# Ring coupling and detuning from power and phase data

## The measurement

A single-mode silicon ring is coupled to one bus waveguide. A continuous-wave laser sits on the low-frequency side of the resonance, and a small sinusoidal drive moves the resonance frequency. The intrinsic loss rate, the coupling rate and the detuning are to be found from these data, which were made for this exercise and rounded as readings are:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Full width at half depth of the power dip, $\Delta\nu$ (GHz) | 9.8 | 0.1 |
| Power transmission at the operating point, $P$, relative to far off resonance | 0.503 | 0.010 |
| Amplitude of the relative power modulation, $m=\delta P/P$ | 0.0402 | 0.0006 |
| Amplitude of the output phase modulation, $\delta\varphi$ (rad) | 0.0203 | 0.0004 |

Power and phase rise together. The drive frequency is 10 MHz. The four errors are taken as independent.

## Model and conventions

Fields vary as $e^{i\omega t}$. Let $\gamma_i$ and $\gamma_e$ be the amplitude decay rates due to internal loss and to the bus, $\Gamma=\gamma_i+\gamma_e$, and $D=\omega_0-\omega$ the resonance minus the laser angular frequency. Here $D>0$. The drive changes $\omega_0$ and leaves both rates fixed. With $|a|^2$ the stored energy and $|s|^2$ the power in the bus,

$$\dot a=(i\omega_0-\Gamma)a+i\sqrt{2\gamma_e}\,s_{\rm in},\qquad s_{\rm out}=s_{\rm in}+i\sqrt{2\gamma_e}\,a .$$

For slow modulation the envelope follows its steady state, so the field transmission is

$$t=1-\frac{2\gamma_e}{\Gamma-iD}=\frac{\gamma_i-\gamma_e-iD}{\gamma_i+\gamma_e-iD}.$$

A small modulation at angular frequency $\Omega$ has sidebands governed by $\Gamma-iD\pm i\Omega$. The slow limit replaces this factor by $\Gamma-iD$. Since $|\Gamma-iD|\ge\Gamma$, the relative change of the factor is at most $\Omega/\Gamma$, which is 0.0020 for these data once $\Gamma=\pi\Delta\nu$, derived next, is used.

The power transmission $P=|t|^2$ obeys

$$1-P=\frac{4\gamma_i\gamma_e}{D^2+\Gamma^2}.$$

The dip has half its depth at $D=\pm\Gamma$, so its full width is $2\Gamma$ in angular frequency and $\Gamma=\pi\Delta\nu$. Exchanging $\gamma_i$ and $\gamma_e$ leaves $P$ unchanged. Power data alone therefore cannot tell which rate is which, and the phase is needed.

## Chirp parameter

Let $\varphi=\arg t$ and define

$$\alpha=2P\,\frac{d\varphi}{dP}.$$

With this sign convention, positive $\alpha$ means that the instantaneous frequency is raised while the power rises. Because $\ln t=\tfrac12\ln P+i\varphi$, $\alpha$ is the imaginary part of $d\ln t/dD$ divided by its real part. Differentiation gives

$$\frac{d\ln t}{dD}=\frac{-2i\gamma_e}{(\gamma_i-\gamma_e-iD)(\gamma_i+\gamma_e-iD)}=\frac{2i\gamma_e}{B+2i\gamma_iD},\qquad B=D^2+\gamma_e^2-\gamma_i^2 .$$

Multiplying numerator and denominator by $B-2i\gamma_iD$ makes the numerator $2\gamma_e(2\gamma_iD+iB)$. Hence, for $D\neq0$ and $\gamma_i>0$,

$$\boxed{\alpha=\frac{D^2+\gamma_e^2-\gamma_i^2}{2\gamma_iD}}$$

Zero chirp at nonzero detuning requires $D^2=\gamma_i^2-\gamma_e^2$, and thus undercoupling, $\gamma_e<\gamma_i$.

## Inverting the model

Set $x=D/\Gamma$ and $f=\gamma_e/\Gamma$, so that $\gamma_i/\Gamma=1-f$. The two relations become

$$1-P=\frac{4f(1-f)}{1+x^2},\qquad \alpha=\frac{x^2+2f-1}{2(1-f)x}.$$

Let $y=1+\alpha x$. The second relation gives

$$y=\frac{1+x^2}{2(1-f)}>0 .$$

Inserted in the first, this gives $f=(1-P)y/2$. Eliminating $f$ from the expression for $y$ yields

$$2y-(1-P)y^2=1+x^2 .$$

Rearranged, this is

$$Py^2=(y-1)^2+x^2=(1+\alpha^2)x^2 .$$

Both $x$ and $y$ are positive, so the positive root applies: $\sqrt P\,(1+\alpha x)=\sqrt{1+\alpha^2}\,x$. With the abbreviations $r=\sqrt P$ and $\sigma=\alpha/\sqrt{1+\alpha^2}$,

$$x=\frac{r}{\sqrt{1+\alpha^2}-\alpha r},\qquad f=\frac{1-P}{2(1-\sigma r)}.$$

For $0<P<1$ and $D>0$ the solution is unique. It also satisfies $0<f<1$, because $|\sigma|<1$ implies $2\sigma r<1+r^2$.

To first order in the drive, the data give $\alpha=2\,\delta\varphi/m=$ 1.01. The formulas then return

- $f=$ 0.501
- $x=$ 1.006

## How the errors carry through

For independent errors, the quotient $\alpha=2\,\delta\varphi/m$ has

$$\left(\frac{u_\alpha}{\alpha}\right)^2=\left(\frac{u_{\delta\varphi}}{\delta\varphi}\right)^2+\left(\frac{u_m}{m}\right)^2,$$

so $u_\alpha=$ 0.025. Using $d\sigma/d\alpha=(1+\alpha^2)^{-3/2}$, the derivatives of the coupling fraction are

$$\frac{\partial f}{\partial P}=\frac{\sigma(1+P)-2r}{4r(1-\sigma r)^2},\qquad
\frac{\partial f}{\partial\alpha}=\frac{r(1-P)}{2(1-\sigma r)^2(1+\alpha^2)^{3/2}} .$$

Those of the scaled detuning are

$$\frac{\partial x}{\partial P}=\frac{1}{2r\sqrt{1+\alpha^2}\,(1-\sigma r)^2},\qquad
\frac{\partial x}{\partial\alpha}=\frac{r(r-\sigma)}{(1+\alpha^2)(1-\sigma r)^2} .$$

To first order in the errors,

$$u_f^2=\left(\frac{\partial f}{\partial P}u_P\right)^2+\left(\frac{\partial f}{\partial\alpha}u_\alpha\right)^2,$$

and $u_x$ follows in the same way. The contributions, in absolute value, are:

| Result | From $P$ | From $\alpha$ | Combined |
|---|---|---|---|
| $f$ | 0.00502 | 0.00623 | 0.00800 |
| $x$ | 0.0202 | 4.89 × 10⁻⁵ | 0.0202 |

The chirp error dominates in $f$, and the transmission error dominates in $x$. The formulas show why the second happens. The condition $f=\tfrac12$ is equivalent to $r=\sigma$ when $r>0$, and there $\partial x/\partial\alpha=0$. At equal rates the inferred detuning is thus insensitive to the chirp reading in first order.

This first-order insensitivity appears as a flat maximum of $x$ when the inverted formulas for $x$ and $f$ are plotted against $\alpha$, with the transmission held at $P=$ 0.503. The measured chirp, $\alpha=$ 1.01, lies almost exactly at that maximum, whereas $f$ rises steadily through the same point.

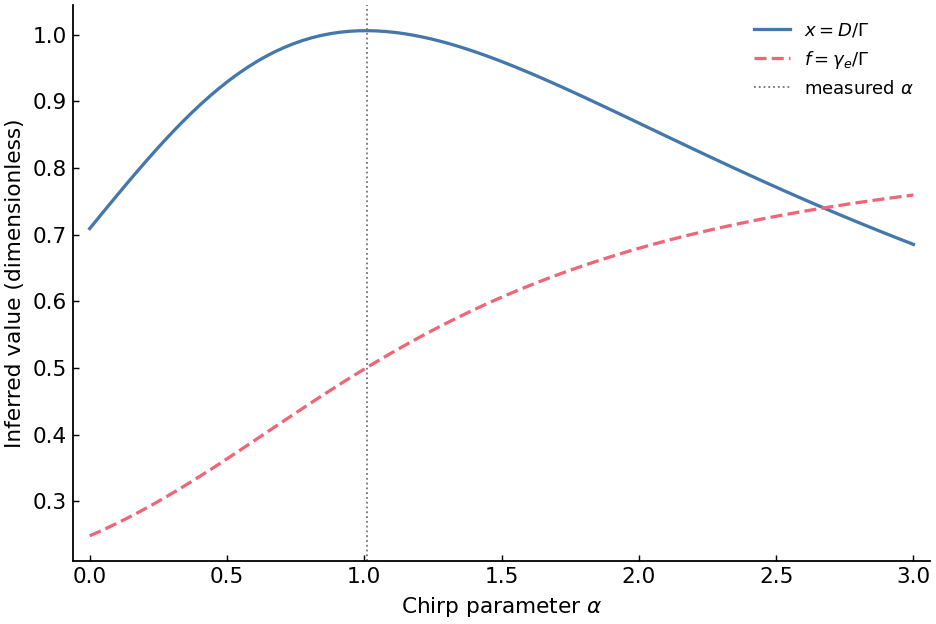

The linewidth sets the frequency scale:

$$\frac{\gamma_e}{2\pi}=\frac{f\Delta\nu}{2},\qquad \frac{\gamma_i}{2\pi}=\frac{(1-f)\Delta\nu}{2},\qquad \frac{D}{2\pi}=\frac{x\Delta\nu}{2}.$$

Each is a product of independent factors, so the squared relative uncertainties add. For $\gamma_i$ the first factor contributes $u_f/(1-f)$.

## Result

- Coupling: $\gamma_e/2\pi=$ 2.45 ± 0.05 GHz
- Internal loss: $\gamma_i/2\pi=$ 2.45 ± 0.05 GHz
- Detuning: $D/2\pi=$ 4.93 ± 0.11 GHz

The normalized rate difference is $(\gamma_e-\gamma_i)/\Gamma=2f-1=$ 0.002, with standard uncertainty $2u_f=$ 0.016. The data are therefore consistent with critical coupling, $\gamma_e=\gamma_i$. The value of $x$ agrees with 1 within $u_x$, which places the laser half a full linewidth from resonance.

For $\gamma_e=\gamma_i$ the chirp formula reduces to $\alpha=D/(2\gamma_i)$. Half a linewidth of detuning is then $D=\Gamma=2\gamma_i$, for which $\alpha=1$ and $P=\tfrac12$.